# How do I get the parameters of a 12-4 potential from deflection angles near orbiting?

## Question

I model K⁺ on N₂ as classical elastic scattering of two point particles with the assumed isotropic potential

$$V(r)=\frac{\varepsilon}{2}\left[\left(\frac{r_m}{r}\right)^{12}-3\left(\frac{r_m}{r}\right)^{4}\right],$$

whose minimum is $-\varepsilon$ at $r_m$. My trajectory data, made for this exercise, belong to the centre-of-mass energy $E$ = 45 meV. The deflection $\chi$ (positive for repulsion, counted through full turns) diverges at the impact parameter $b_0$ = 5.76 Å, rounded to 0.01 Å. At offsets $\Delta=b/b_0-1$ from the unrounded $b_0$, the angles, rounded to 0.1 rad, are:

| $\lvert\Delta\rvert$ | $\chi$ for $b>b_0$ (rad) | $\chi$ for $b<b_0$ (rad) |
|---|---|---|
| 10⁻⁴ | -6.2 | -14.3 |
| 10⁻⁶ | -10.3 | -22.5 |

What are $\varepsilon$ and $r_m$, and how do the rounding errors carry through? Does the Lennard-Jones orbiting limit $E<4\varepsilon/5$ apply here?

## Answer

The slope of $\chi$ against $\ln|\Delta|$ fixes $\varepsilon$, and $b_0$ then fixes $r_m$.

**1. The orbiting threshold**

With $V_{\rm eff}=V+Eb^2/r^2$ and $r_t$ the outermost root of $V_{\rm eff}=E$,

$$\chi=\pi-2b\int_{r_t}^{\infty}\frac{dr}{r^2\sqrt{1-V_{\rm eff}/E}}.$$

Orbiting occurs when $E$ equals a maximum of $V_{\rm eff}$, located at $r_0$. The conditions $V_{\rm eff}'=0$ and $V_{\rm eff}=E$ give, at $r_0$,

$$\frac{Eb_0^2}{r_0^2}=\frac{r_0V'}{2},\qquad E=V+\frac{r_0V'}{2},\qquad V_{\rm eff}''=V''+\frac{3V'}{r_0}.$$

For your potential, with $y=(r_m/r_0)^4$, these become

$$\frac{Eb_0^2}{r_0^2}=3\varepsilon y(1-y^2),\qquad E=\frac{\varepsilon}{2}y(3-5y^2),\qquad r_0^2V_{\rm eff}''=-12\varepsilon y(1-5y^2).\tag{1}$$

The curvature is negative for $0<y<1/\sqrt5$. On this interval $E$ rises monotonically from zero to

$$E_c=\varepsilon/\sqrt5,$$

so each energy below $E_c$ has one orbiting radius, and higher energies have none.

For the 12-6 potential, $V=4\varepsilon(z^2-z)$ with $z\propto r^{-6}$, the same condition reads $E=4\varepsilon(2z-5z^2)$. This peaks at $4\varepsilon/5$ for $z=1/5$, so that limit does not carry over to the 12-4 form.

**2. The logarithmic deflection**

Take $E<E_c$ and put $s=r-r_0$. To leading order in $s$ and $\Delta$,

$$1-\frac{V_{\rm eff}}{E}=ks^2-\eta,\qquad k=\frac{|V_{\rm eff}''|}{2E},\qquad \eta=\frac{2b_0^2}{r_0^2}\Delta.$$

For $b>b_0$ the particle turns outside the barrier, at $s=\sqrt{\eta/k}$. For $b<b_0$ it crosses the whole barrier top. Within a small fixed distance $a$ of $r_0$, the two cases give

$$\int_{\sqrt{\eta/k}}^{a}\frac{ds}{\sqrt{ks^2-\eta}}=\frac{\operatorname{arcosh}\left(a\sqrt{k/\eta}\right)}{\sqrt k},\qquad \int_{-a}^{a}\frac{ds}{\sqrt{ks^2+|\eta|}}=\frac{2\operatorname{arsinh}\left(a\sqrt{k/|\eta|}\right)}{\sqrt k}.$$

Both inverse functions grow as $-\tfrac12\ln|\eta|$, while the rest of the deflection integral tends to a constant on each side. Multiplying by $-2b_0/r_0^2$ gives, for $\Delta\to0$,

$$\chi\simeq\begin{cases}c\ln\Delta+A_+,&b>b_0,\\ 2c\ln|\Delta|+A_-,&b<b_0,\end{cases}\qquad c=\frac{b_0}{r_0^2}\sqrt{\frac{2E}{|V_{\rm eff}''|}},\tag{2}$$

with constants $A_\pm$. Inserting (1),

$$c^2=\frac{1-y^2}{2(1-5y^2)}.\tag{3}$$

**3. Inverting the data**

Subtracting the second row of the table from the first removes $A_\pm$ and leaves $D_+$ = 4.1 above $b_0$ and $D_-$ = 8.2 below. Their ratio is 2.00, against the predicted 2.

Let $\Lambda=\ln|\Delta_1/\Delta_2|$ = 4.605 for the two rows. Minimising $(D_+-c\Lambda)^2+(D_--2c\Lambda)^2$ gives

$$c=\frac{D_++2D_-}{5\Lambda},\tag{4}$$

so $c$ = 0.8903. Equations (3) and (1) have a unique solution for any $c>1/\sqrt2$:

$$y^2=\frac{2c^2-1}{10c^2-1},\qquad \varepsilon=\frac{2E}{y(3-5y^2)},\qquad r_m=b_0\,y^{1/4}\sqrt{\frac{3-5y^2}{6(1-y^2)}}.$$

Here $y$ = 0.291, $\varepsilon$ = 120.1 meV and $r_m$ = 2.897 Å.

**4. How the errors carry through**

Take $E$ and the offsets as error-free, and the rounding errors as independent and uniform. A rounding step $h$ then contributes a variance $h^2/12$. The four angles enter (4) with weights $\pm1/(5\Lambda)$ and $\pm2/(5\Lambda)$, so

$$\sigma_c=\frac{h}{\sqrt{30}\,\Lambda}.$$

This gives $\sigma_c$ = 0.0040, and the standard deviation of $b_0$ is 0.0029 Å.

From (3), $d\ln c/d\ln y=4y^2/[(1-y^2)(1-5y^2)]$. The chain rule then yields, to first order in the errors,

$$\frac{\delta\varepsilon}{\varepsilon}=S_\varepsilon\frac{\delta c}{c},\qquad \frac{\delta r_m}{r_m}=S_r\frac{\delta c}{c}+\frac{\delta b_0}{b_0},$$

$$S_\varepsilon=-\frac{3(1-y^2)(1-5y^2)^2}{4y^2(3-5y^2)},\qquad S_r=\frac{(3-y^2)(1-5y^2)^2}{16y^2(3-5y^2)}.$$

Your data give $S_\varepsilon$ = −1.05 and $S_r$ = 0.279. Adding independent terms in quadrature, the model's parameters and threshold, with standard deviations, are

- $\varepsilon$ = 120.1 ± 0.6 meV,
- $r_m$ = 2.897 ± 0.004 Å,
- $E_c$ = 53.72 ± 0.25 meV.

The shared error in $c$ correlates $\varepsilon$ and $r_m$, with coefficient -0.93.

As $E\to0$, $y\to0$ and both sensitivities diverge as $y^{-2}$. The combination

$$S_\varepsilon+4S_r=\frac{(1-5y^2)^2}{2(3-5y^2)}$$

stays finite. Low-energy data therefore still determine the strength $\varepsilon r_m^4$ of the attractive tail, while the separate errors of $\varepsilon$ and $r_m$ grow at fixed $\sigma_c$.

**5. Consequence for the cross section**

At scattering angle $\theta$, each branch with $\cos\chi=\cos\theta$ adds $b\,|db/d\chi|/\sin\theta$ to the differential cross section. By (2), for large $|\chi|$ these terms decay as $e^{-|\chi|/c}$ above $b_0$ and as $e^{-|\chi|/2c}$ below. One more full turn thus multiplies a contribution by 8.6 × 10⁻⁴ above $b_0$ and by 0.029 below.

**6. Check against the generating values**

The table was made from the full deflection integral with the assumed values $\varepsilon$ = 120 meV and $r_m$ = 2.9 Å, for which (3) gives $c$ = 0.8912. Applying (4) to the unrounded angles gives 0.8919. Using the limiting form (2) at these finite offsets therefore shifts $c$ by less than $\sigma_c$.

The branch below $b_0$ is twice as steep as the branch above it when $\chi$ is plotted against $|\Delta|$ on a logarithmic axis, here for the generating $\varepsilon$ and $r_m$ at $E$ = 45 meV. The full deflection integral closely follows the straight lines (2), drawn with $c$ = 0.8912 and with $A_\pm$ matched to it at $|\Delta|$ = 10⁻⁶. The points are the four rounded angles of your table.

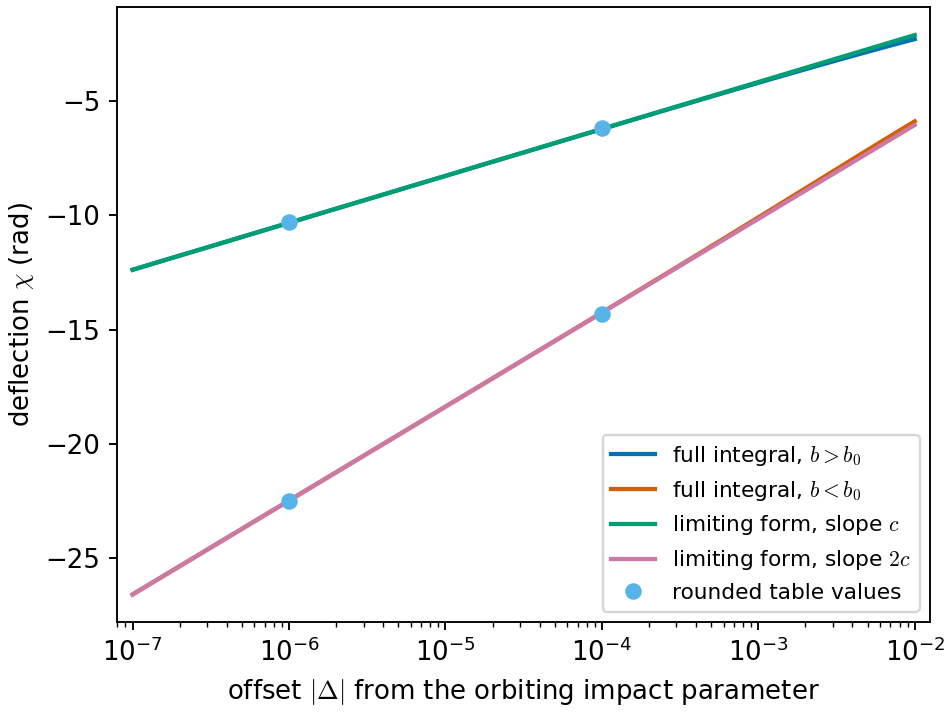

